# Depth of a donor from an electron's return

An electron starts on one site of an infinite chain with nearest-neighbour hopping $-t$. In two of the three exact one-electron calculations, that site carries a donor, which lowers its energy by $ut$. The donor has no long-range potential, and nothing dissipates energy.

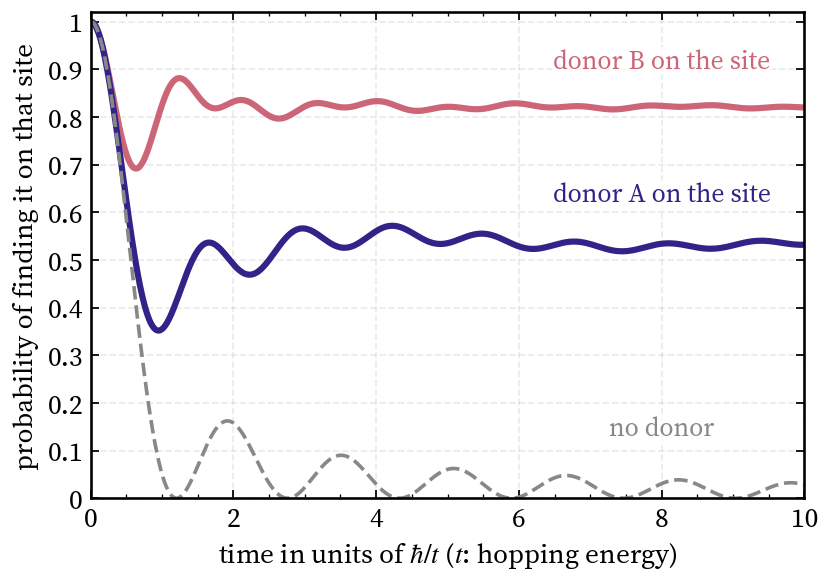

**Exercise.** Determine $u$ for donor A in two independent ways, using two different features of its curve.

## Solution

**Bound state.** Measure energy from the band centre, so that the band runs from $-2t$ to $2t$. The donor binds one state, with amplitudes $\propto e^{-\kappa|j|}$ at distance $j$ and $u=2\sinh\kappa$. Its energy is $-yt$, and its weight on the donor site is $w$:

$$y=\sqrt{u^2+4},\qquad w=\tanh\kappa=\frac{u}{\sqrt{u^2+4}}.$$

**First feature: the late level.** The band part of the electron escapes. The bound state overlaps the donor site with amplitude $\sqrt w$. This factor enters once at the start and once at the end, so the return amplitude has magnitude $\sqrt w\,\sqrt w=w$ and the probability settles at $P=w^2$. The dark blue curve settles near $P=0.53$:

$$u=2\sqrt{\frac{P}{1-P}}=2\sqrt{\frac{0.53}{0.47}}\approx2.1.$$

The positive root belongs to an attractive site. A repulsive site of equal strength would give the same curve, with its bound state above the band.

**Second feature: the ripples.** At late times, the remaining band amplitude on the site comes mainly from the two band edges. Each beats against the bound state, at angular frequencies $y-2$ and $y+2$ in units of $t/\hbar$. The quick ripple is the beat with the *far* edge, at the top of the band.

From the dark blue maximum near 3.0 to the one near 9.4 there are five ripples, so the period is about $6.4/5=1.28$. Hence

$$y\approx\frac{2\pi}{1.28}-2\approx2.91,\qquad u=\sqrt{y^2-4}\approx2.1.$$

The height gives the bound state's weight and the rhythm gives its energy; both lead to a donor about $2.1\,t$ deep.